**Premises and signs**

Polysilicon and silicon meet at a plane that is covered by an impermeable oxide, apart from n circular holes of radius a per unit area. The polysilicon is treated as a homogeneous medium of diffusivity Dp, the silicon as one of diffusivity Ds. Both diffusivities are constant, and transport is by diffusion alone. In each hole the two materials touch and are in local equilibrium, with m = (concentration in polysilicon)/(concentration in silicon). The distance from the interface, on either side, is z ≥ 0, and ρ is the distance from the axis of a hole. Flux from polysilicon to silicon counts as positive. The oxide thickness is set to zero until Problem 5.

The concentrations cp and cs belong to the outer fields: they are the plane-averaged profiles on the two sides, extrapolated to the interface. They are not the concentrations inside a hole. Quasi-steady means that the time derivative is dropped near the holes, so that each concentration there obeys Laplace's equation.

**Problem 1. Where does the factor 4 come from?**

One hole feeds a half-space of diffusivity D. The concentration is c₀ everywhere on the hole and c∞ far away, and no flux crosses the plane outside the hole. Find the flux density on the hole and the total rate I.

*Solution.* Write c = c∞ + (c₀ − c∞)u. Then u = 1 on the hole and u → 0 far away. Use oblate spheroidal coordinates:

ρ = a√[(1 + ζ²)(1 − η²)], z = aζη, with ζ ≥ 0 and 0 ≤ η ≤ 1.

The hole is the surface ζ = 0. The covered plane is η = 0. A function of ζ alone satisfies Laplace's equation if (1 + ζ²) du/dζ is constant. With the two boundary values this gives

u = 1 − (2/π) arctan ζ.

Since u does not depend on η, its normal derivative vanishes on the covered plane, as required.

On the hole η = √(1 − ρ²/a²), and z = aζη gives ∂u/∂z = (du/dζ)/(aη) at ζ = 0. Hence the flux density into the half-space is

j(ρ) = (2D/π)(c₀ − c∞)/√(a² − ρ²).

It diverges at the rim, but its integral is finite:

I = ∫₀ᵃ j(ρ) 2πρ dρ = 4Da(c₀ − c∞).

The far field confirms the factor. At distance r ≫ a, u tends to 2a/(πr), and the flux through a hemisphere of area 2πr² is again 4Da(c₀ − c∞).

**Problem 2. Why may the hole concentration be taken as uniform when two materials meet there?**

Problem 1 prescribed a uniform c₀. In the real junction nobody prescribes it. Show that a uniform value nevertheless solves the two-sided problem, and find the rate through one isolated hole.

*Solution.* Try the uniform value c₀ on the silicon face of the hole. Equilibrium then puts m c₀ on the polysilicon face. By Problem 1 the flux densities are

leaving polysilicon: (2Dp/π)(cp − m c₀)/√(a² − ρ²),
entering silicon: (2Ds/π)(c₀ − cs)/√(a² − ρ²).

Both have the same dependence on ρ. One condition therefore makes them equal at every point of the hole:

Dp(cp − m c₀) = Ds(c₀ − cs), so c₀ = (Dp cp + Ds cs)/(m Dp + Ds).

This is the solution sought, because there is no second one of finite energy. To see this, let w be the difference of two solutions, divided by m on the polysilicon side. Then w is continuous through the hole and vanishes far away. With K = Ds in silicon and K = m Dp in polysilicon, the flux K∇w is also continuous. Integration by parts gives ∫K|∇w|² dV = 0, hence w = 0.

Insert c₀ into I = 4Ds a(c₀ − cs):

I = 4a(cp/m − cs)/[1/Ds + 1/(m Dp)].

The factor m in the second term arises because a drop in polysilicon concentration must be divided by m before it is added to a drop in silicon concentration.

**Problem 3. What does "well separated" do, and what is the flux per area?**

Turn the rate of one hole into an interface law. Estimate the influence of the neighbours by smearing them into a uniform sheet that starts at the cell radius b, where nπb² = 1.

*Solution.* On the silicon side, a complete uniform sheet of flux density nI produces the outer linear profile, whose value at the interface is cs. The smeared neighbours are this sheet without its disc ρ < b. A point source of rate I on an impermeable plane adds I/(2πDs r), so the missing disc would have added, at its centre,

∫₀ᵇ [nI/(2πDs ρ)] 2πρ dρ = nIb/Ds = I/(πb Ds).

Use this central value over the whole hole. Then

c₀ − cs = (I/Ds)[1/(4a) − 1/(πb)].

The polysilicon side gives in the same way

cp − m c₀ = (I/Dp)[1/(4a) − 1/(πb)].

Divide the second line by m and add the first. The flux per area J = nI becomes

J = keff(cp/m − cs)/[1 − 4a/(πb)], with

**keff = 4na/[1/Ds + 1/(m Dp)].**

In this estimate the neighbours raise the flux at given cp and cs. The correction term 4a/(πb) equals (4/π)√f, where f = nπa² is the open fraction. It vanishes as f → 0, which leaves J = keff(cp/m − cs). Because it falls with the square root of f, a small open fraction gives a correction larger than f itself.

**Problem 4. Why perimeter and not open area?**

Express keff through the hole perimeter per unit area, P = 2πna. Then replace every hole by four holes of half the radius, still well separated.

*Solution.* Substituting na = P/(2π) gives

keff = (2P/π)/[1/Ds + 1/(m Dp)].

The replacement leaves the open area unchanged, since 4(a/2)² = a². It doubles the perimeter, since 4(a/2) = 2a, and so it doubles keff.

The reason lies in the length over which the concentration drops. That length is proportional to a, so the mean flux density through a hole varies as 1/a. Multiplication by the area πa² leaves one power of a.

The flux is also crowded towards the rim. The share passing within radius ρ is 1 − √(1 − ρ²/a²). At ρ = (√3/2)a this share is 1/2, so the outer quarter of the hole area carries half the flux.

**Problem 5. Equal diffusivities and m = 1**

A model interface has holes of radius 10 nm at a density of 10⁹ cm⁻², in an oxide 1 nm thick. The outer concentrations are cp = 10¹⁹ cm⁻³ and cs = 10¹⁸ cm⁻³. Both materials have the assumed diffusivity D = 10⁻¹² cm²/s, and m = 1. Find keff, the flux and the thickness of silicon that would offer the same resistance. Then estimate the effects of the neighbours and of the oxide thickness.

*Solution.* With Dp = Ds = D and m = 1 the bracket in keff is 2/D, so

keff = 2naD = 2.00 × 10⁻⁹ cm/s.

The hole concentration is the mean of the outer values, c₀ = (cp + cs)/2 = 5.50 × 10¹⁸ cm⁻³. Half of the concentration drop lies on each side. The flux is

J = keff(cp − cs) = 1.80 × 10¹⁰ cm⁻² s⁻¹.

A continuous silicon layer of thickness L passes D(cp − cs)/L. Equating this to J gives

L = D/keff = 1/(2na) = 5000 nm.

The diffusivity has cancelled: L follows from the hole geometry alone and does not depend on the assumed D.

*Neighbours.* The open fraction is f = 0.00314, and the cell radius is b = 178 nm. The estimate of Problem 3 raises the flux by 7.7 percent.

*Oxide thickness.* Let each hole be a cylinder of length t, filled with silicon of the same D. Take the concentration as uniform over each mouth and match the total rates. The cylinder then adds the resistance t/(πa²D) to the value 1/(2aD) of the isolated thin hole. The ratio of the two is 2t/(πa), here 6.4 percent. This is the sense in which the oxide must be much thinner than a: for t ≪ a the spreading on the two sides sets the resistance, and the cylinder does not.

The two corrections are equal in size at a hole radius of about 9.1 nm, where the curve for the flux added by the neighbours crosses that for the resistance added by the oxide thickness. Both are plotted against a, with the hole density held at 10⁹ cm⁻² and the oxide thickness at 1 nm. For smaller holes the oxide thickness is the larger correction, for wider ones the neighbours are.

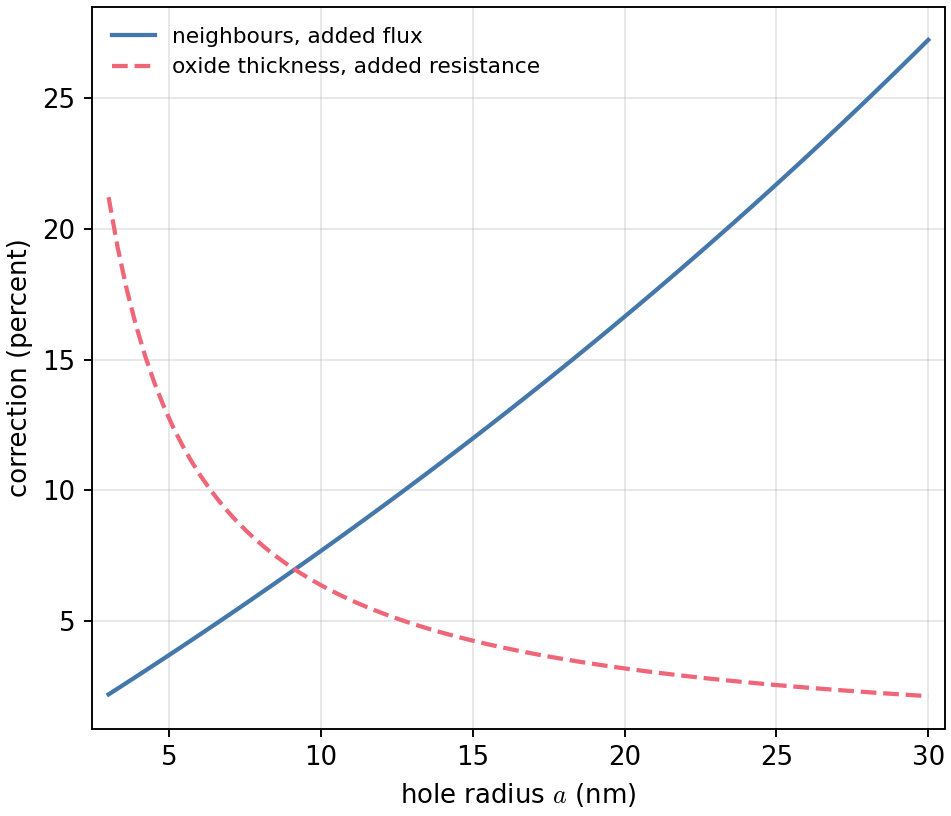

*Time.* Scaling the diffusion equation with the length b gives the time b²/D = 318 s. The quasi-steady premise, applied to the whole cell, requires that cp and cs change little within this time.